Compact spreading of a hole burst along a floating string

A hole charge Q enters a vertical polysilicon channel at x = 0, after which that end is sealed. The holes repel one another and spread along x > 0. This section finds the scaling law of the spreading, the leading corrections to it, and the values of each parameter at which another mechanism takes over.

Premises and conventions

Let λ(x,t) be the hole charge per length, μ the hole mobility and c the capacitance per length between the channel and the surrounding gates. All gates share one fixed potential. The channel potential V is measured from its value in the uncharged string and obeys the local relation V = λ/c. The parameters μ and c are uniform and constant. The current I counts positive toward larger x. With drift in the self-field alone,

I = −μλ ∂V/∂x = −(μ/c) λ ∂λ/∂x,

and charge conservation, ∂λ/∂t = −∂I/∂x, gives

∂λ/∂t = (μ/c) ∂/∂x (λ ∂λ/∂x).

The current vanishes at x = 0 for t > 0, and the integral of λ over the string is Q.

Dimensional analysis

For a burst of zero initial width on an unbounded string, the data are μ, c, Q and t. Their units are built from length, time, voltage and charge. A product μ^a Q^b c^d t^e is a length if a = b = e = 1/3 and d = −1/3, and no other exponents do this. The length scale is therefore

S = (μQt/c)^(1/3), with λ = (Q/S) F(ξ) and ξ = x/S.

Inserting this form into the conservation law gives

−(1/3) d(ξF)/dξ = d(F dF/dξ)/dξ.

One integration, with zero current at ξ = 0, leaves F (dF/dξ + ξ/3) = 0. Hence either F = 0 or F = (ξf² − ξ²)/6. The two pieces join at ξf with continuous density and current, so no charge is lost at the joint. The total charge requires ξf³/9 = 1. In the original variables,

λ = c (xf² − x²)/(6μt) for x < xf, λ = 0 for x > xf,
xf = (9μQt/c)^(1/3).

The potential at the sealed end is

V0 = λ(0,t)/c = xf²/(6μt) = [3Q²/(8μc²t)]^(1/3).

Multiplying μ, Q or t by eight doubles xf, and multiplying c by eight halves it. The end potential responds differently: eight times the charge raises V0 fourfold, eight times the time or the mobility halves it, and eight times the capacitance divides it by four. Two relations used below follow directly: Q = (2/3) c V0 xf, and the mean square position ⟨x²⟩ = xf²/5, where the mean is weighted with λ/Q.

Short times: the initial width

Suppose the burst starts as the same parabola with a finite width x0. The conservation law does not contain t explicitly, so the solution is the one above with t replaced by t + t0, where

t0 = c x0³/(9μQ).

The front is then at x0 (1 + t/t0)^(1/3). Its two limits are

t ≪ t0: front ≈ x0 [1 + t/(3t0)],
t ≫ t0: front ≈ xf [1 + t0/(3t)].

The crossover lies at t = t0. In terms of charge, the packet has spread well beyond its initial width at time t if Q ≫ c x0³/(9μt).

The plot below shows the front position in units of x0 against t/t0 on an unbounded string, for fixed μ, Q, c and x0 and with drift alone. The front stays near x0 at first and joins the one-third power law of the zero-width burst at late times. At t = t0, where the two limiting lines cross, it stands at 1.26 x0.

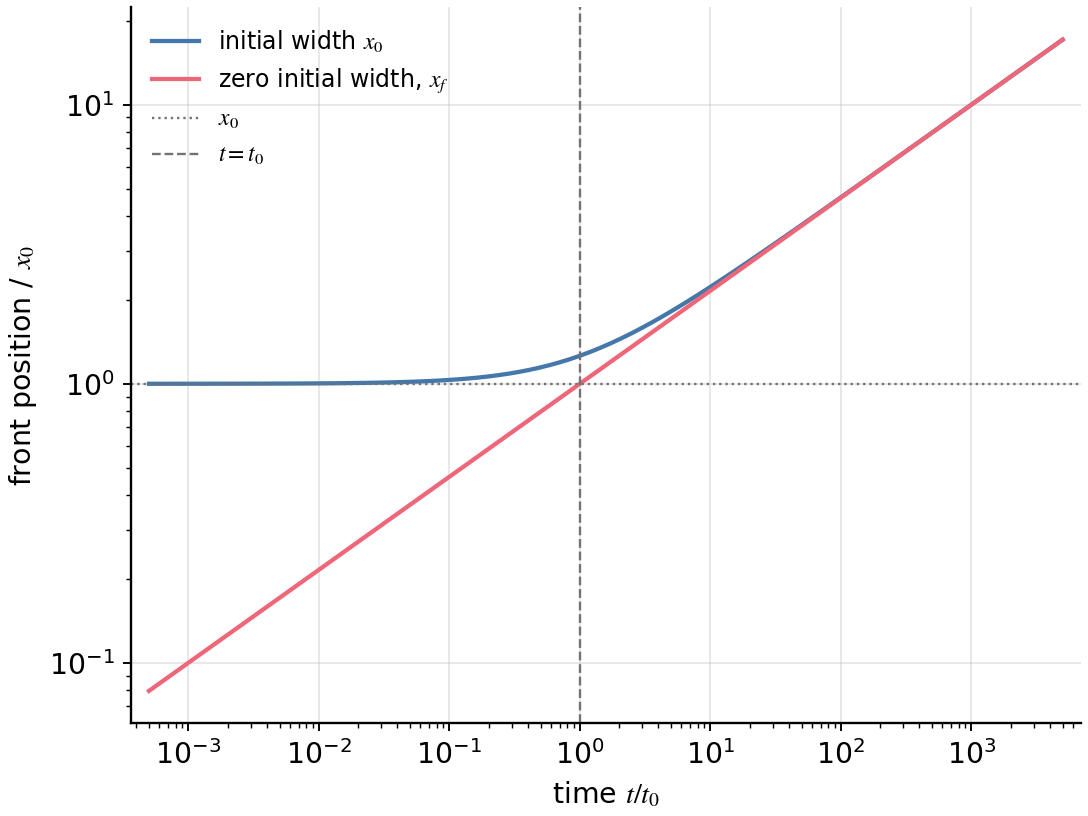

Low potential: diffusion

Let the holes be nondegenerate and in local equilibrium at temperature T, so that the Einstein relation gives a diffusion coefficient D = μVT with VT = kB T/q, where q is the elementary charge. The current becomes

I = −μ (λ/c + VT) ∂λ/∂x.

Drift by the self-field dominates in the body of the packet when V0 ≫ VT. Because V0 falls as t^(−1/3), diffusion takes over at late times on a sufficiently long string. Setting V0 = VT gives the crossover time and position

td = 3Q²/(8μc²VT³), xd = 3Q/(2cVT).

To find the leading corrections on both sides, multiply the conservation law by x² and integrate by parts twice. With a sealed end and no charge at infinity,

d/dt ∫x²λ dx = (μ/c) ∫λ² dx + 2μVT Q.

Consider first VT ≪ V0. With s = x/xf, the part of λ/c that is linear in VT has the form VT g(s), since xf is the sole length in the zeroth-order solution:

λ/c = V0 (1 − s²) + VT g(s).

Near the front, the profile is carried at the speed v = dxf/dt = xf/(3t). Where λ/c ≪ VT, the balance vλ = −μVT ∂λ/∂x gives an exponential tail of length

ℓ = μVT/v = xf VT/(2V0).

The sharp front is thus replaced by a tail whose relative length is of order VT/V0. The density there is of order cVT, so the tail holds charge of second order in VT. Charge conservation to first order then requires ∫g ds = 0 over 0 < s < 1.

Write G = ∫s²g ds over the same interval. The terms of first order in the moment equation are as follows.

Left side: cVT xf³G is proportional to t, so its derivative is cVT xf³G/t.
Self-field term: 2μcV0VT xf ∫(1 − s²)g ds = −cVT xf³G/(3t).
Diffusion term: 2μVTQ = 2cVT xf³/(9t).

Their balance is (4/3)G = 2/9, so G = 1/6. Division of cVT xf³G by Q yields

⟨x²⟩ = xf²/5 + (3/2) μVT t = (xf²/5) [1 + 5VT/(4V0)] for VT ≪ V0.

The coefficient is 3/2 rather than the free-diffusion value 2 because diffusion also lowers the integral of λ², and with it the push of the self-field.

For t ≫ td the zeroth-order density is a half Gaussian,

λ = Q (πDt)^(−1/2) exp[−x²/(4Dt)],

for which ∫λ² dx = Q²/(2πDt)^(1/2). Integrating the moment equation over time gives

⟨x²⟩ ≈ 2μVT t + (Q/c) [2μt/(πVT)]^(1/2) for t ≫ td.

The next change in density is smaller by a factor of order Q/[cVT (Dt)^(1/2)]. It adds a term proportional to 1/t to the rate of ⟨x²⟩, hence a logarithm of t to ⟨x²⟩ itself, which grows more slowly than the square root retained here.

Finite string length

Let the far end at x = L be sealed too. In the drift law the front reaches it at

tL = cL³/(9μQ).

Before tL the far end has no effect on the drift solution. At long times the density tends to Q/L. Put λ = Q/L + δ cos(nπx/L) exp(−γt), with integer n ≥ 1, and keep terms linear in δ. Including diffusion,

γ = n² (π²μ/L²) [Q/(cL) + VT].

The term n = 1 decays most slowly and sets the relaxation time τ1 = 1/γ. For VT ≪ Q/(cL) this becomes τ1 ≈ cL³/(π²μQ) = (9/π²) tL. Arrival and levelling therefore share one scaling. In the opposite limit, τ1 ≈ L²/(π²μVT), which contains neither Q nor c.

Leakage to the gates

Let an ohmic conductance g_l per length connect the channel to the gates. It removes charge at the rate g_l V = λ/τ per length, with τ = c/g_l. Neglect diffusion and set

λ = exp(−t/τ) w(x,θ), θ = τ [1 − exp(−t/τ)].

Since dθ/dt = exp(−t/τ), the loss term cancels and w obeys the original drift law with θ as its time. The front is at (9μQθ/c)^(1/3), with the limits

t ≪ τ: front ≈ xf [1 − t/(6τ)],
t ≫ τ: front ≈ (9μQτ/c)^(1/3) [1 − exp(−t/τ)/3].

The front stops at a finite distance. It stops inside the string if τ < tL, or equivalently if g_l > c/tL.

Numbers for a model string

Take a model fine-grained channel with hole mobility μ = 1 cm²/(V s). The assumed parameters are c = 5 × 10⁻¹⁰ F/m, L = 5000 nm, x0 = 1000 nm, T = 300 K and a burst of 10000 holes. Then Q = 1.60 × 10⁻¹⁵ C and VT = 25.9 mV. The characteristic times are

initial width: t0 = 0.347 ns
front at the far end: tL = 43.3 ns
slowest relaxation, diffusion included: τ1 = 38.0 ns
diffusion crossover on an unbounded string: td = 2.23 ms

The corresponding diffusion length xd = 1.86 × 10⁵ nm exceeds L, so the front reaches the far end while drift still dominates. Leakage would stop it inside the string for g_l above 0.0115 S/m.

The next table uses the drift law for a burst of zero initial width. Its last column is the relative diffusion correction to ⟨x²⟩, namely 5VT/(4V0).

t (ns) | xf (nm) | V0 (V) | correction (%)
2.5 | 1930 | 2.49 | 1.30
10 | 3070 | 1.57 | 2.06
40 | 4870 | 0.987 | 3.27

At 10 ns the initial width moves the front outward by 1.16 % to leading order, and the diffusive tail has length ℓ = 25.3 nm.

Crossovers in each parameter

Fix t = 10 ns and vary one parameter at a time, with the others as above. The condition t = t0 marks where the initial width matters, and t = tL marks where the far end matters.

Charge: the initial width matters below about 347 holes, and the far end above 4.33 × 10⁴ holes.
Mobility: the initial width matters below about 0.0347 cm²/(V s), and the far end above 4.33 cm²/(V s).
Capacitance: the initial width matters above about 1.44 × 10⁻⁸ F/m, and the far end below 1.15 × 10⁻¹⁰ F/m.

For a burst of zero initial width, V0 = VT would be reached at this time with 21.2 holes, with μ = 2.23 × 10⁵ cm²/(V s) on an unbounded string, or with c = 2.36 × 10⁻⁷ F/m. Each of these values lies outside the window set by x0 and L. For the packet of finite width, the initial end potential 3Q/(2cx0) equals VT at 53.8 holes. As the charge is lowered, the packet therefore first ceases to spread appreciably by drift within the chosen time, and at still lower charge diffusion exceeds self-field drift from the outset.

The given string lies inside all three windows. Its burst follows the one-third power law between t0 and tL, and then levels toward the uniform potential Q/(cL) = 0.641 V.